# Appendix: Response of the Raman threshold in a diamond waveguide

## Model and conventions

A continuous pump of vacuum wavelength 1064 nm travels along $+z$ in a diamond waveguide that carries one spatial mode and one polarisation. The Raman shift is taken as the compiled optical-phonon frequency 1332 cm$^{-1}$ (listed by arXiv:cond-mat/0412643). The Stokes wave then has a vacuum wavelength of 1240 nm.

The remaining parameters describe a model guide, and all of them are assumed:

- peak Raman gain coefficient $g_R$ = 10⁻¹⁰ m/W, equal for forward and backward Stokes waves;
- full width at half maximum of the Lorentzian gain line, $\Delta\nu/c$ = 1.5 cm$^{-1}$;
- effective area $A$ equal to that of a square of side 1000 nm;
- length $L$ = 1 cm.

The base guide is lossless and at 300 K. Frequencies $\nu$ are ordinary frequencies, $\omega=2\pi\nu$, and the subscripts $p$ and $s$ denote pump and Stokes. Phonons keep their thermal occupation $N$, the gain is the steady-state gain, and higher Stokes orders and anti-Stokes light are left out. The peak gain exponent is

$$G=\frac{g_R P L}{A}=\frac{P}{P_1},\qquad P_1=\frac{A}{g_R L},$$

where $P$ is the incident pump power.

## Threshold from noise

Let $n$ be the number of Stokes photons per mode. Stokes emission is proportional to $(n+1)(N+1)$ and the reverse process to $nN$. The difference is $n+1+N$, so that for an undepleted pump

$$\frac{dn}{dz}=\gamma(\nu)\,(n+1+N),\qquad n(L)=(1+N)\left(e^{\gamma L}-1\right).$$

For $N=0$ and large gain this is one photon per mode at the input, amplified by $e^{\gamma L}$.

A guided mode carries a photon flux $n\,d\nu$ in the interval $d\nu$. With $x=2(\nu-\nu_s)/\Delta\nu$, the exponent is $\gamma L=G/(1+x^2)$. Taking the photon energy at line centre, the Stokes power is

$$P_s=(1+N)\,h\nu_s\,\frac{\Delta\nu}{2}\int_{-\infty}^{\infty}\left(e^{G/(1+x^2)}-1\right)dx .$$

The integral equals $\pi G e^{G/2}\,[I_0(G/2)-I_1(G/2)]$, with modified Bessel functions $I_0$ and $I_1$. For large $G$ its leading term is $e^G\sqrt{\pi/G}$, and the next term adds the relative amount $3/(4G)$. To leading order,

$$P_s=(1+N)\,h\nu_s\,\frac{B_0}{\sqrt G}\,e^{G},\qquad B_0=\frac{\sqrt\pi}{2}\,\Delta\nu .$$

The noise bandwidth $B_0/\sqrt G$ is the line width $\Delta\nu$ multiplied by $\sqrt\pi/2$ and divided by the square root of the gain exponent.

The threshold is the pump power at which this undepleted Stokes power equals the pump power $P=P_1G$:

$$G-\tfrac32\ln G=\ln K,\qquad K=\frac{P_1}{(1+N)\,h\nu_s B_0}. \tag{A1}$$

The root with $G>3/2$ is the one that belongs to large gain. The threshold power is $P_{th}=P_1G$.

Differentiating (A1) gives the response to small changes:

$$\delta\ln P_{th}=\delta\ln P_1+q\,\delta\ln K,\qquad q=\frac{1}{G-3/2}. \tag{A2}$$

When $q$ is small, the threshold is nearly proportional to $P_1$. A parameter that acts through the noise alone is weakened by the factor $q$.

## Pump depletion

In the lossless guide the intensities obey

$$\frac{dI_s}{dz}=g_RI_pI_s,\qquad \frac{dI_p}{dz}=-\frac{\omega_p}{\omega_s}\,g_RI_pI_s .$$

With photon flux densities $n_p=I_p/\hbar\omega_p$ and $n_s=I_s/\hbar\omega_s$, the sum $n_0=n_p+n_s$ is conserved. The Stokes equation becomes $dn_s/dz=g_R\hbar\omega_p(n_0-n_s)n_s$, whose solution is logistic:

$$n_s(z)=\frac{n_0}{1+(n_{p0}/n_{s0})\,e^{-g_RI_0z}},\qquad I_0=\hbar\omega_pn_0 . \tag{A3}$$

Here $n_{p0}$ and $n_{s0}$ are the input values. Forming $n_s/(n_0-n_s)$ gives

$$\frac{P_s(z)}{P_p(z)}=\frac{P_s(0)}{P_p(0)}\,e^{g_RI_0z}. \tag{A4}$$

The ratio of the two powers therefore grows exponentially even while the pump is being depleted.

Noise is represented in (A3) by an equivalent input at line centre, $P_N=(1+N)h\nu_sB_0/\sqrt G$. The exponent $g_RI_0L$ exceeds $G$ by the fraction $n_{s0}/n_{p0}$, which is 6.50 × 10⁻¹¹ at threshold in the base guide, and it is replaced by $G$ below. With (A4), the condition that the undepleted Stokes power reaches the pump level then becomes the condition that the depleted Stokes and pump powers are equal at the exit.

## Base case

For the model guide $P_1$ = 1.00 W and $\ln K$ = 18.9. Equation (A1) gives $G$ = 23.6 and $P_{th}$ = 23.6 W. The noise bandwidth, divided by $c$, is 0.274 cm$^{-1}$, and the equivalent noise input is 1.32 × 10⁻⁹ W. Using the full Bessel expression instead of its leading term gives $G$ = 23.6. The response factor is $q$ = 0.0452.

At threshold, (A3) gives the photon conversion $n_s/n_0=\omega_p/(\omega_p+\omega_s)$, which is 53.8 percent.

## The questions

Each question starts from the base guide, and further changes are stated in the answer. How does the forward threshold, or the quantity named, respond if

1. the length is doubled;
2. the Raman line becomes twice as wide;
3. the guide is heated from 300 K to 900 K;
4. the pump wavelength is changed to 532 nm;
5. the Stokes wave is observed in the backward direction, first without and then with loss;
6. a weak Stokes seed is launched with the pump;
7. the pump is set 10 percent above or below threshold, and the conversion is asked for?

## Answers

### 1. Doubled length

**Reasoning.** The gain exponent per watt doubles, which by itself halves the threshold. The Stokes wave then has to match a weaker pump, so a smaller exponent suffices. The threshold must fall to less than half.

**Calculation.** Both $P_1$ and $K$ are halved. Equation (A2) predicts the factor $2^{-(1+q)}$ = 0.485. Solving (A1) again gives $G$ = 22.9 and the factor 0.484.

### 2. Doubled line width

**Reasoning.** The answer depends on what is held fixed. If the peak gain $g_R$ stays the same, the wider line admits more noise and the threshold falls slightly. If the line-integrated gain stays the same, the peak gain is halved. This second case describes a line that broadens without a change in total spontaneous scattering, because the spontaneous rate integrated over the line is proportional to $g_R\Delta\nu$. The threshold then rises.

**Calculation.** At fixed $g_R$, $P_1$ is unchanged and $K$ is halved. The exponent is that of question 1, $G$ = 22.9, and the threshold falls by 3.14 percent. Equation (A2) predicts 3.09 percent.

At fixed $g_R\Delta\nu$, both $P_1$ and $B_0$ double. Their quotient, and with it $K$ and $G$, does not change. The threshold power doubles. The two readings of "a wider line" thus differ in sign.

### 3. Heating

**Reasoning.** Let the phonon frequency, the line width and $g_R$ be held fixed. The net gain contains the difference of emission and reverse process, from which $N$ cancels. The occupation survives in the noise source $1+N$. More noise lowers the threshold, but through a logarithm.

**Calculation.** The occupation rises from 0.00168 to 0.135, so the noise source grows by 13.3 percent. Equation (A2) predicts a threshold lower by 0.563 percent, and (A1) gives 0.565 percent. Any broadening of the line that accompanies the heating has to be added by the rule of question 2.

### 4. Shorter pump wavelength

**Reasoning.** Let the Raman susceptibility, the refractive indices, the mode area and the line width be held fixed. Then $g_R$ is proportional to $\omega_s$. A higher Stokes frequency raises the gain and so lowers the threshold in inverse proportion. Two smaller effects act in the same direction: the pump level to be matched is lower, and each noise photon carries more energy.

**Calculation.** The Stokes frequency rises by the factor $r$ = 2.17. This factor differs from the ratio of the pump frequencies, 2.00, because the shift is fixed in frequency. $P_1$ changes as $1/r$ and $K$ as $1/r^2$. Equation (A2) predicts the factor $r^{-(1+2q)}$ = 0.431. The solution of (A1) is $G$ = 22.0, with the factor 0.430.

### 5. Backward Stokes wave

**Reasoning without loss.** An undepleted pump in a lossless guide has the same power at every $z$. A backward photon therefore meets the same gain over the same length as a forward one. With equal $g_R$ and $\Delta\nu$, the threshold does not change when the backward power leaving at $z=0$ is compared with the incident pump.

**Reasoning with loss.** Let both waves have the loss coefficient $\alpha$, and let the guide be much longer than $1/\alpha$. The pump is strong near the entrance. Forward noise generated there gets the full gain, and its later loss equals that of the pump with which it is compared at the exit. Backward noise that is to get nearly the full gain must start deep in the guide, where the weak pump generates little noise and where loss acts on the way back. The backward threshold must be higher.

**Calculation.** The pump power is $Pe^{-\alpha z}$. In the exponent, $L$ is replaced by $L_{eff}=(1-e^{-\alpha L})/\alpha$, so $G=g_RPL_{eff}/A$. Let $\gamma_0=g_RP/A$ be the peak gain at the entrance. The forward photon number at the exit is

$$n_F=(1+N)\,e^{-\alpha L}\,\gamma_0\int_0^L e^{\,G-\gamma_0(1-e^{-\alpha z})/\alpha}\,dz .$$

To leading order in $\alpha/\gamma_0$ this is $(1+N)e^{-\alpha L}e^G$. The factor $e^{-\alpha L}$ cancels against the transmitted pump, and (A1) still holds with $L_{eff}$ in $P_1$.

For the backward wave in the limit of a long guide, $G=\gamma_0/\alpha$. With $u=e^{-\alpha z}$ the photon number at the entrance is

$$n_B=(1+N)\,G\int_0^1u\,e^{G(1-u)}\,du=(1+N)\,\frac{e^G-1-G}{G}.$$

For large $G$ this is smaller than the forward gain factor $e^G$ by $1/G$. The threshold condition becomes

$$G-\tfrac52\ln G=\ln K. \tag{A5}$$

Take an assumed loss of 1 cm$^{-1}$ and an assumed length of 6$/\alpha$. Then $L_{eff}$ lies 0.248 percent below $1/\alpha$, and the two are set equal. $P_1$ keeps its base value, and so does the forward threshold to leading order. One Newton step from the base exponent $G$ predicts that the backward threshold is higher by the factor $1+\ln G/(G-5/2)$ = 1.15. Equation (A5) gives $G$ = 27.1 and the factor 1.15.

The same pair of equations shows how threshold exponents near 16 and 20 belong together. A forward exponent of 16 requires $\ln K$ = 11.8 and goes with a backward exponent of 19.2. A backward exponent of 20 requires $\ln K$ = 12.5 and goes with a forward exponent of 16.7. The base guide has a larger $K$ and therefore larger exponents in both directions. To bring its forward exponent down to 16, $P_1$ would have to be 8.88 × 10⁻⁴ W.

### 6. A Stokes seed

**Reasoning.** A seed at line centre replaces the equivalent noise input. If it is stronger by some factor, the gain has to supply less by that factor, and $G$ falls by its logarithm. A large change of the input thus gives a moderate change of the threshold. It falls a little further because the pump level to be matched falls too.

**Calculation.** The assumed seed power is $P_{seed}$ = 10⁻⁶ W, which is 760 times the base noise input. Subtracting the logarithm of this ratio from the base exponent predicts $G$ = 17.0. With the seed alone as input, the condition is $P_{seed}e^G=P_1G$, or

$$G-\ln G=\ln\frac{P_1}{P_{seed}} .$$

It gives $G$ = 16.6, and the threshold falls to 0.704 of its base value. The equivalent noise at this exponent is 0.157 percent of the seed, and it has been left out.

### 7. Pump above and below threshold

**Reasoning.** The power ratio $P_s/P_p$ at the exit depends exponentially on the pump power. By the logistic law the conversion saturates as the pump runs out. Because the exponent is large, a pump excess of 10 percent must raise the conversion well above one half, and an equal deficit must lower it well below.

**Calculation.** From (A4) and the equivalent noise input, the ratio at the exit is $\rho=e^GG^{-3/2}/K$. Its logarithmic response to the pump power is $G-3/2=1/q$, the reciprocal of the factor that weakens the influence of noise on the threshold. The photon conversion is

$$\frac{n_s}{n_0}=\frac{1}{1+\omega_s/(\omega_p\rho)} .$$

Raising the pump by 10 percent gives $\rho$ = 9.19 and a conversion of 91.5 percent. Lowering it by the same amount gives $\rho$ = 0.110 and a conversion of 11.4 percent.

The transmitted pump power passes through a maximum below threshold and then falls, although more pump power is launched. The figure shows the pump and Stokes powers at the exit against the incident pump power, for the lossless base guide of length 1 cm at 300 K. The two curves cross at the threshold, $P_{th}$ = 23.6 W, and beyond it most of the exit power is in the Stokes wave.

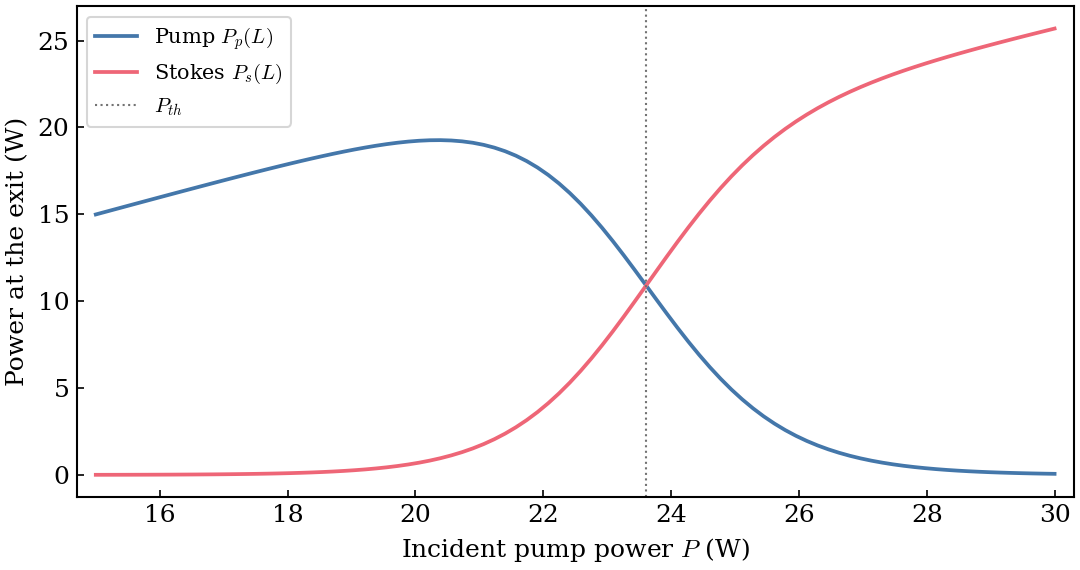

## Summary of the threshold responses

Factors are threshold powers relative to the forward base value. The predicted factors come from the estimates made before each equation was solved.

| Change | Predicted factor | Solved factor | Exponent $G$ |
|---|---|---|---|
| Length doubled | 0.485 | 0.484 | 22.9 |
| Line width doubled, $g_R$ fixed | 0.969 | 0.969 | 22.9 |
| Line width doubled, $g_R\Delta\nu$ fixed | 2 | 2 | 23.6 |
| Heated to 900 K | 0.994 | 0.994 | 23.5 |
| Pump at 532 nm | 0.431 | 0.430 | 22.0 |
| Backward, no loss | 1 | 1 | 23.6 |
| Backward, long lossy guide | 1.15 | 1.15 | 27.1 |
| Stokes seed | 0.719 | 0.704 | 16.6 |

Changes of gain or length enter through $P_1$ and move the threshold almost in inverse proportion. Changes of the noise enter through $\ln K$, and in this guide even a doubling of the noise bandwidth moves the threshold by less than a twentieth.